**Office hours: how the energies of sputtered silicon respond**

Lecturer: Take silicon sputtered by 800 eV Ar⁺, with an assumed planar surface barrier U = 5 eV. Predict the peak and the mean energy of the emitted atoms when one thing changes:

(a) the ion energy doubles;
(b) Kr⁺ replaces Ar⁺ at the same energy;
(c) the barrier rises to an assumed 6 eV;
(d) the ion current doubles.

Student: Twice the ion energy, twice the mean. Done?

Lecturer: Derive the spectrum first. Let ε be an atom's energy inside and E its energy outside. Assume isotropic directions inside, so the flux towards the surface carries a weight cos θ, with θ measured from the normal. Assume also that this flux, per unit energy, is C/ε² up to a sharp cutoff T. The barrier takes U from the normal motion and leaves the parallel motion alone.

Student: So an atom escapes if ε cos²θ > U, and then E = ε − U.

Lecturer: Yes. With the cos θ weight, the escaping fraction is 1 − U/ε. The emitted flux is therefore

(C/ε²)(1 − U/ε) = C E/(E + U)³.

Without a cutoff, normalisation gives

f(E) = 2UE/(E + U)³.

Its derivative has the sign of U − 2E, so the peak is at E = U/2, here 2.50 eV.

Student: And what sets T?

Lecturer: In this model, the largest energy an ion of mass M₁ and energy E₀ can give a resting atom of mass M₂ in an elastic collision:

T = ΛE₀, Λ = 4M₁M₂/(M₁ + M₂)².

For Ar⁺ on Si, T = 776 eV. Outside, the spectrum ends at Em = T − U.

Student: Why not let the cutoff go to infinity, as you did for f?

Lecturer: Because E f(E) tends to 2U/E at large E, and its integral grows as a logarithm. Put s = E + U and r = T/U. Then

E²/s³ = 1/s − 2U/s² + U²/s³.

Integrate from s = U to s = T, and divide by the fraction of f below the cutoff, (1 − 1/r)²:

⟨E⟩ = 2U [ln r + 2/r − 1/(2r²) − 3/2] / (1 − 1/r)².

For Em ≫ U this becomes

⟨E⟩ ≈ 2U[ln(Em/U) − 3/2],

and T may replace Em in the logarithm, since their ratio tends to 1. The full formula gives 36.0 eV for the starting case.

**Reasoning first**

Student: Then (a) isn't a doubling. But does the mean rise at all?

Lecturer: A higher cutoff adds atoms above the old cutoff, hence above the old mean. The mean rises, by about 2U ln 2 = 6.93 eV. The peak stays at U/2.

Student: For (b), krypton is heavier. It hits harder, so the mean rises again.

Lecturer: Check Λ. With q = M₁/M₂, Λ = 4q/(1 + q)², which is largest at q = 1 and falls beyond it. Argon is already heavier than silicon, so krypton lowers T. The mean falls, by about 2U ln(Λ_Ar/Λ_Kr) = 2.54 eV. The peak stays.

Student: In (c) a higher barrier takes more energy from every atom. Surely they come out slower.

Lecturer: Each atom that still escapes does. But the barrier also holds back slow atoms that used to escape, so the population changes. The peak, U/2, moves up by 0.500 eV. For the mean, differentiate the approximate form at fixed T:

d⟨E⟩/dU ≈ 2[ln(T/U) − 5/2].

This is positive for T > e^(5/2) U, which holds at both barriers. The approximate form predicts a rise of 4.90 eV.

Student: Why not simply scale the mean with U?

Lecturer: That would need T to scale too. T is fixed, so r falls and takes back part of the gain.

Student: And (d)? More ions, more energy delivered.

Lecturer: If the cascades are independent, doubling the current doubles C. C cancels in the normalised spectrum, so neither peak nor mean changes. The number of atoms emitted per second doubles.

**Now calculate**

Student: With the full formula I get:

Start: peak 2.50 eV, mean 36.0 eV.
(a) Peak 2.50 eV, mean 42.7 eV: up 6.68 eV.
(b) Peak 2.50 eV, mean 33.6 eV: down 2.41 eV.
(c) Peak 3 eV, mean 41.2 eV: up 5.13 eV.
(d) Peak 2.50 eV, mean 36.0 eV: no change.

Lecturer: Compare these with the estimates.

Student: All three signs agree, and each estimated change is within a tenth of the calculated one. In (c), scaling with U would have given a rise of 7.21 eV, which is too much.

The calculation of (a) to (c) with the full formula is extended here to other ion energies: the mean energy is plotted for Ar⁺ and Kr⁺ at U = 5 eV, and for Ar⁺ at U = 6 eV. On the logarithmic energy axis the curves are nearly straight, so doubling the ion energy from 800 eV adds only a modest step. The Kr⁺ curve lies below the Ar⁺ curve for the same barrier, and the curve for the higher barrier lies above both.

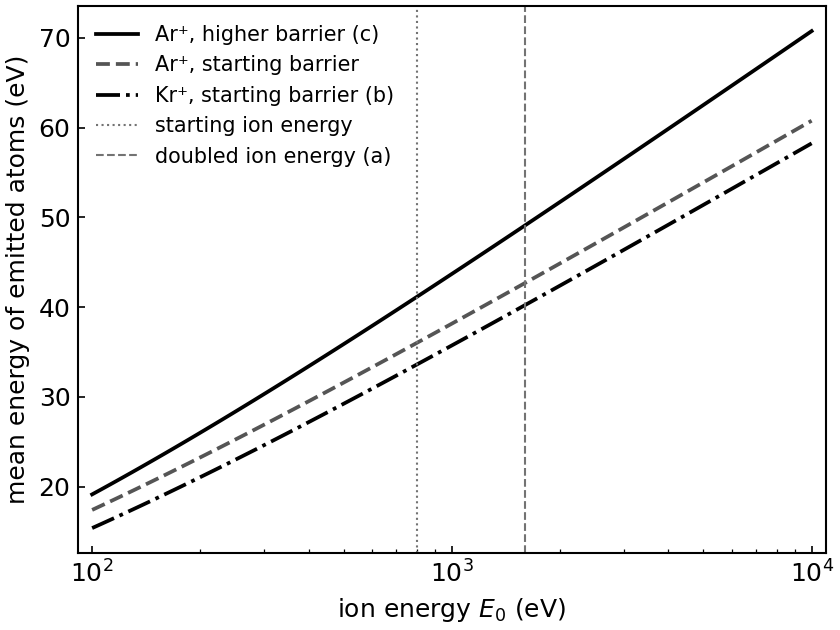

Lecturer: So the barrier sets the peak, while the mean depends on the barrier and, through a logarithm, on the cutoff. These energies belong to the model with its assumed barriers and sharp cutoff.